# Reading the lamp decay time from a temperature overshoot

**Student:** The exercise has a silicon wafer under an arc lamp, which is switched off at $t=0$ with the wafer at $T_0=$ 1320 K. I am to find how fast the lamp decays from three readings. They were made for the exercise and are rounded as data are; the uncertainties are independent standard deviations.

| Reading | Value |
|---|---|
| Ramp rate $a$ just before switch-off | 400 ± 4 K/s |
| Time $t_p$ from switch-off to the peak | 8.0 ± 0.2 ms |
| Overshoot $\Delta T$ of the peak above $T_0$ | 1.20 ± 0.02 K |

Why not divide the overshoot by the ramp rate and call 3.0 ms the decay time?

**Lecturer:** That would be right if the net heating decayed exponentially to zero. Here the lamp decays while the loss goes on. Take a laterally uniform model wafer of thickness $h$ and constant heat capacity per volume $\rho c$, and write $C=\rho c h$. The absorbed flux is $P$ before switch-off and $Pe^{-t/\tau}$ afterwards. The loss flux $L$, summed over both faces, is constant, and $P>L>0$.

**Student:** You are about to give the wafer a single temperature, although it is heated from one side and we are talking about milliseconds.

**Lecturer:** Let $T$ be the mean over the thickness, and take the readings to refer to that mean. Conduction moves heat within the wafer without changing the total, so for any temperature profile energy conservation gives

$$C\frac{dT}{dt}=Pe^{-t/\tau}-L,\qquad T-T_0=\frac{P\tau\left(1-e^{-t/\tau}\right)-Lt}{C}.$$

The slope starts positive and falls steadily, so there is one maximum, where the absorbed flux equals the loss. Inserting $e^{-t_p/\tau}=L/P$ gives

$$t_p=\tau\ln\frac PL,\qquad \Delta T=\frac{\tau}{\rho c h}\left[P-L-L\ln\frac PL\right].\tag{1}$$

**Student:** Then I have four unknowns, $P$, $L$, $C$ and $\tau$, and three readings. It can't be done.

**Lecturer:** Multiplying $P$, $L$ and $C$ by a common factor leaves $T(t)$ unchanged, so no number of readings on this curve fixes all four. The curve depends on three combinations: $\tau$, the ramp rate $a=(P-L)/C$, and the cooling rate without the lamp, $b=L/C$. With $u=\ln(P/L)=\ln(1+a/b)$, equation (1) becomes

$$t_p=\tau u,\qquad \Delta T=\tau(a-bu).\tag{2}$$

Since $bu>0$, your quotient $\Delta T/a$ underestimates $\tau$. Now put $b=a/(e^u-1)$ and form the ratio in which $\tau$ cancels:

$$q\equiv\frac{\Delta T}{a\,t_p}=\frac1u-\frac1{e^u-1}\equiv g(u).\tag{3}$$

**Student:** A transcendental equation might have several roots, or none.

**Lecturer:** Its derivative is

$$g'(u)=-\frac1{u^2}+\frac1{4\sinh^2(u/2)},$$

which is negative because $\sinh x>x$ for $x>0$. The function falls from $1/2$ as $u\to0$ to zero as $u\to\infty$. There is thus one root if $0<q<1/2$, and readings with $q\ge1/2$ contradict the model.

**Student:** Mine give $q=$ 0.375, and the root is $u=$ 1.56. So $\tau=t_p/u=$ 5.13 ms, $P/L=e^u=$ 4.76 and $b=$ 106 K/s. My worst reading is good to 2.5 percent, so I would quote that for $\tau$ too.

**Lecturer:** Carry the errors through first. We work to first order in small changes $\delta$ of the readings. From (3), $\delta q=g'\,\delta u$, so

$$\frac{\delta u}{u}=-K\frac{\delta q}{q},\qquad K=-\frac{g}{u\,g'},\qquad \frac{\delta q}{q}=\frac{\delta\Delta T}{\Delta T}-\frac{\delta a}{a}-\frac{\delta t_p}{t_p}.$$

Then $\tau=t_p/u$ gives

$$\frac{\delta\tau}{\tau}=K\frac{\delta\Delta T}{\Delta T}-K\frac{\delta a}{a}-(K-1)\frac{\delta t_p}{t_p},\tag{4}$$

and $b=a/(e^u-1)$ gives

$$\frac{\delta b}{b}=M\frac{\delta\Delta T}{\Delta T}-(M-1)\frac{\delta a}{a}-M\frac{\delta t_p}{t_p},\qquad M=\frac{Ku}{1-e^{-u}}.$$

The relative change of $P/L$ is $\delta u$ itself. Your root has $K=$ 3.24 and $M=$ 6.41. The readings are independent, so their contributions add in quadrature:

- $\tau=$ 5.1 ± 0.4 ms,
- $P/L=$ 4.8 ± 0.8,
- $b=$ 106 ± 21 K/s.

**Student:** So $\tau$ is uncertain by 8.4 percent. Where did the precision go?

**Lecturer:** Into finding $u$ from the shape of the peak. The ratio $q$ responds weakly to $u$, and inverting a weak response magnifies errors. For small $u$, $g\approx 1/2-u/12$, so $K\approx6/u$ grows without bound as $P$ approaches $L$.

**Student:** I have another objection. Three parameters fitted to three readings reproduce them whenever $q$ is in range. That hardly tests an exponential decay.

**Lecturer:** Take a fourth reading, also made for the exercise and independent of the others. At 40 ms after switch-off the wafer cools at 100 ± 3 K/s. For $t\gg\tau$ the slope tends to $-b$, so identify this rate with $b$; we will check that step afterwards. Now $u=\ln(1+a/b)$ follows from two slopes, and (2) gives $\tau$ without the peak time:

$$\tau=\frac{\Delta T}{D},\qquad D=a-b\ln\left(1+\frac ab\right).$$

For the errors, $\partial D/\partial a=a/(a+b)$. Because $D$ is homogeneous of degree one in $a$ and $b$, Euler's theorem makes its two logarithmic derivatives add to one. Hence

$$\frac{\delta\tau}{\tau}=\frac{\delta\Delta T}{\Delta T}-A\frac{\delta a}{a}+(A-1)\frac{\delta b}{b},\qquad A=\frac{a^2}{(a+b)D}.\tag{5}$$

**Student:** I get $P/L=$ 5.0 and $A=$ 1.34, and then $\tau=$ 5.02 ± 0.12 ms. The contributions to the relative uncertainty of $\tau$, in percent, compare like this:

| Source | With the peak time, (4) | With the cooling rate, (5) |
|---|---|---|
| Overshoot | 5.4 | 1.7 |
| Ramp rate | 3.2 | 1.3 |
| Peak time | 5.6 | not used |
| Cooling rate | not used | 1.0 |
| Sum in quadrature | 8.4 | 2.4 |

**Lecturer:** The uncertainty has shrunk by a factor of 3.6, and the peak time is left over as a test. Equation (2) predicts $t_p=$ 8.08 ms, which lies within one standard deviation of the reading.

Curves that can hardly be told apart at the peak fan out as the wafer cools, which is why the late slope fixes $b$ so much better than the peak time does. The plot shows $T-T_0$ for your first result, $b=$ 106 K/s, and for values 21 K/s lower and higher. All three have $a=$ 400 K/s and $\Delta T=$ 1.20 K, with $\tau=\Delta T/D$ in each case.

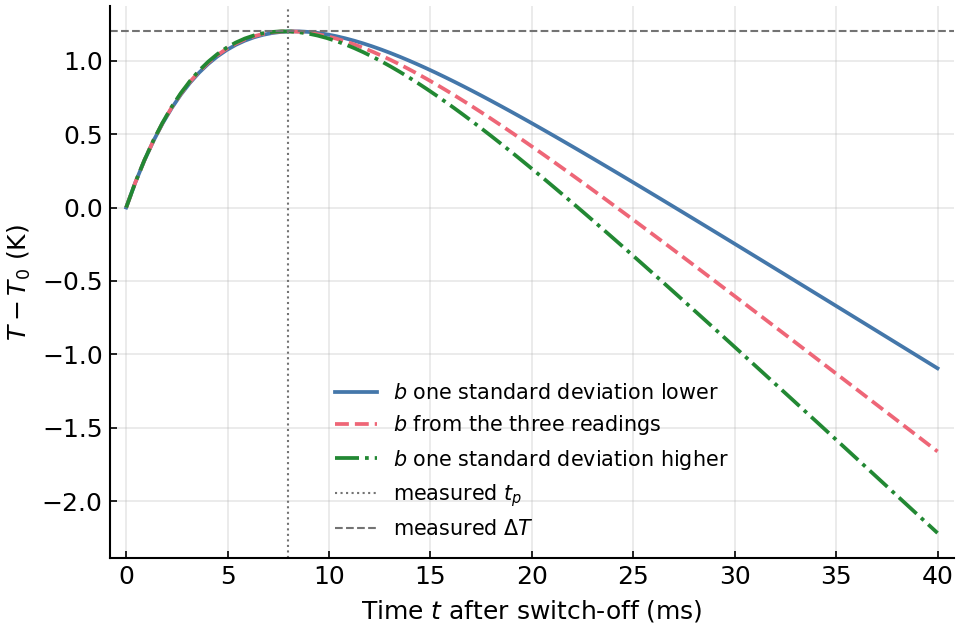

**Student:** I still distrust the constant loss. A radiating wafer loses more as it gets hotter.

**Lecturer:** Then replace $L$ by $L(T/T_0)^4$, keep the other parameters, and bound the change. While $T\ge T_0$ the loss is at least $L$, so the temperature stays below the constant-loss curve and cannot exceed $T_0+\Delta T$. The extra loss is therefore at most $\eta L$, with

$$\eta=\left(1+\frac{\Delta T}{T_0}\right)^4-1,$$

which is 0.36 percent. Up to the time $t_p$ this removes at most $\eta L t_p$ of heat per area. The overshoot falls by at most $\eta b t_p=$ 0.0029 K, less than a fifth of its uncertainty.

**Student:** And the late slope that we called $b$?

**Lecturer:** At the time of that reading the lamp still contributes $(a+b)e^{-t/\tau}=$ 0.17 K/s. The constant-loss curve is then 1.5 K below $T_0$, and the fourth-power law evaluated there lowers the cooling rate by 0.45 K/s. Together these are less than a quarter of the reading's uncertainty, so the identification is consistent with the inferred $\tau$.

**Student:** That leaves the fluxes themselves.

**Lecturer:** They need $C$ from outside the curve. For a thickness of 0.775 mm and an assumed $\rho c=$ 2.0 J/(cm³ K), the model wafer has $P=C(a+b)=$ 77.5 W/cm² and $L=Cb=$ 15.5 W/cm². A relative error in $C$ passes unchanged into both fluxes. It cancels from $P/L$ and does not enter the decay time of 5.02 ± 0.12 ms.